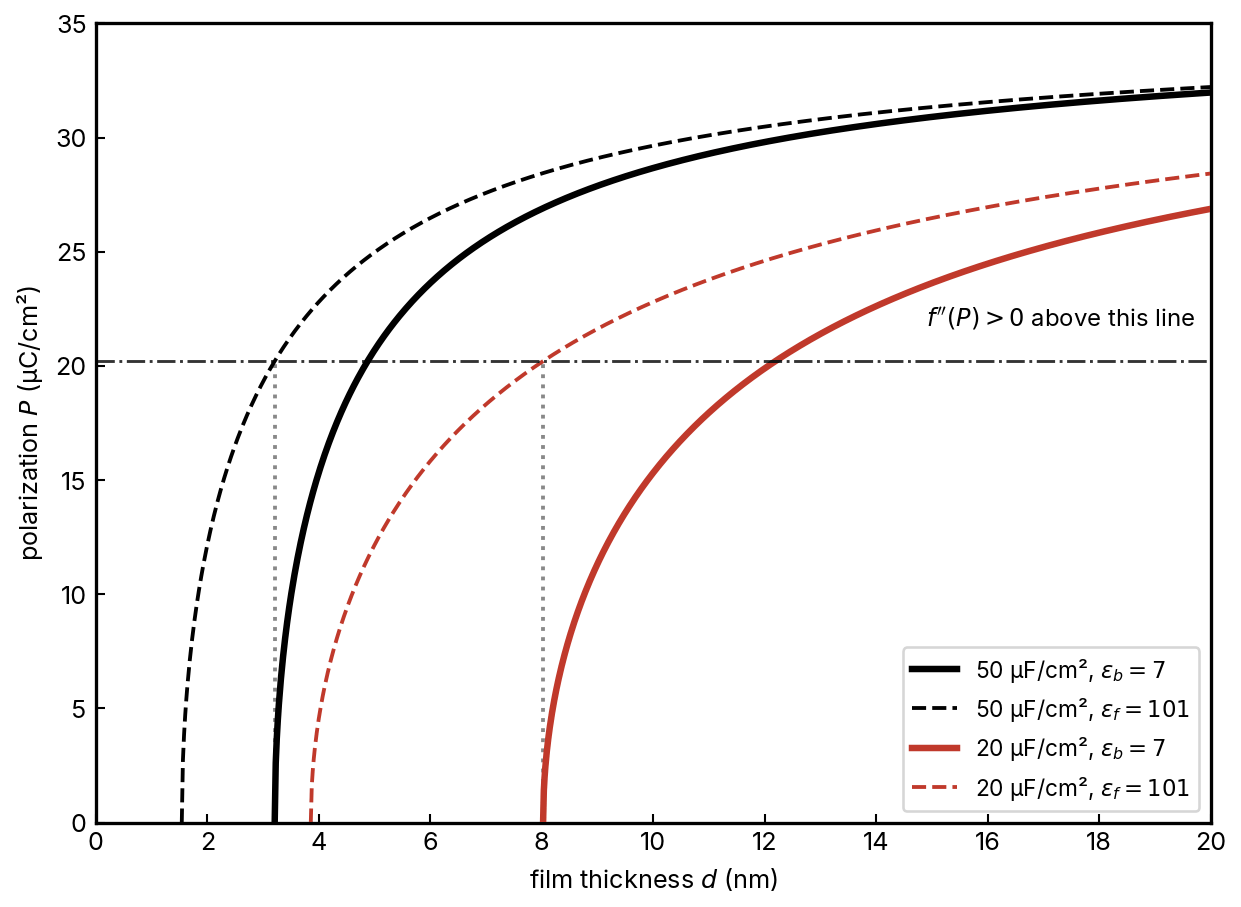

**1. You need a uniformly polarized film 6 nm thick, with at least 20 µC/cm². Which electrode pair do you choose?**

The curves come from a Landau model with a simplified quartic energy and parameters roughly like those of compressed barium titanate. Colour gives the interface capacitance per area, $c$. Use the solid curves: they put only the background permittivity $\varepsilon_b$ into the depolarizing field, because $P$ already contains the soft lattice response. Go straight up from 6 nm. Only one solid curve has left zero there, and it clears the target: choose 50 µF/cm².

**2. Your film may be 8 nm thick. What is the smallest $c$ that brings it to the dash-dotted line?**

The depolarizing field is $E=-P/(\varepsilon_0\varepsilon_b+cd)$, so electrodes and thickness enter only through the product $cd$. The solid black curve meets the line near 4.9 nm, giving $cd\approx50\times4.9=245$ in the plotted units. Check this with the solid red crossing, multiplied by 20. For 8 nm,

$$c\approx\frac{245}{8}\approx31\ \text{µF/cm}^2.$$

Choose a larger value for margin. Above the line the Landau energy $f$ has positive curvature, so weak stripe modulations cost energy. A fully developed domain pattern could still win.

**3. A colleague chose the thickness where a dashed curve meets that line. How should the design change?**

Follow the dotted line down from that crossing to see what uniform polarization the solid curve gives this film. The same happens for both colours, so better electrodes don't remove the error.

With $a$ the (negative) quadratic Landau coefficient and $P_s$ the bulk polarization,

$$P^2=P_s^2\left(1-\frac{1}{|a|S}\right),$$

where $S$ is the denominator of the field. At the solid onset, $S=1/|a|$. The dashed curve uses the full permittivity $\varepsilon_f$, counting the soft response again and adding $1/(2|a|)$. Then $S=3/(2|a|)$ and $P=P_s/\sqrt3$, exactly the height of the line.

To reach it in the consistent model, keep the electrodes and make the film about 1.5 times thicker.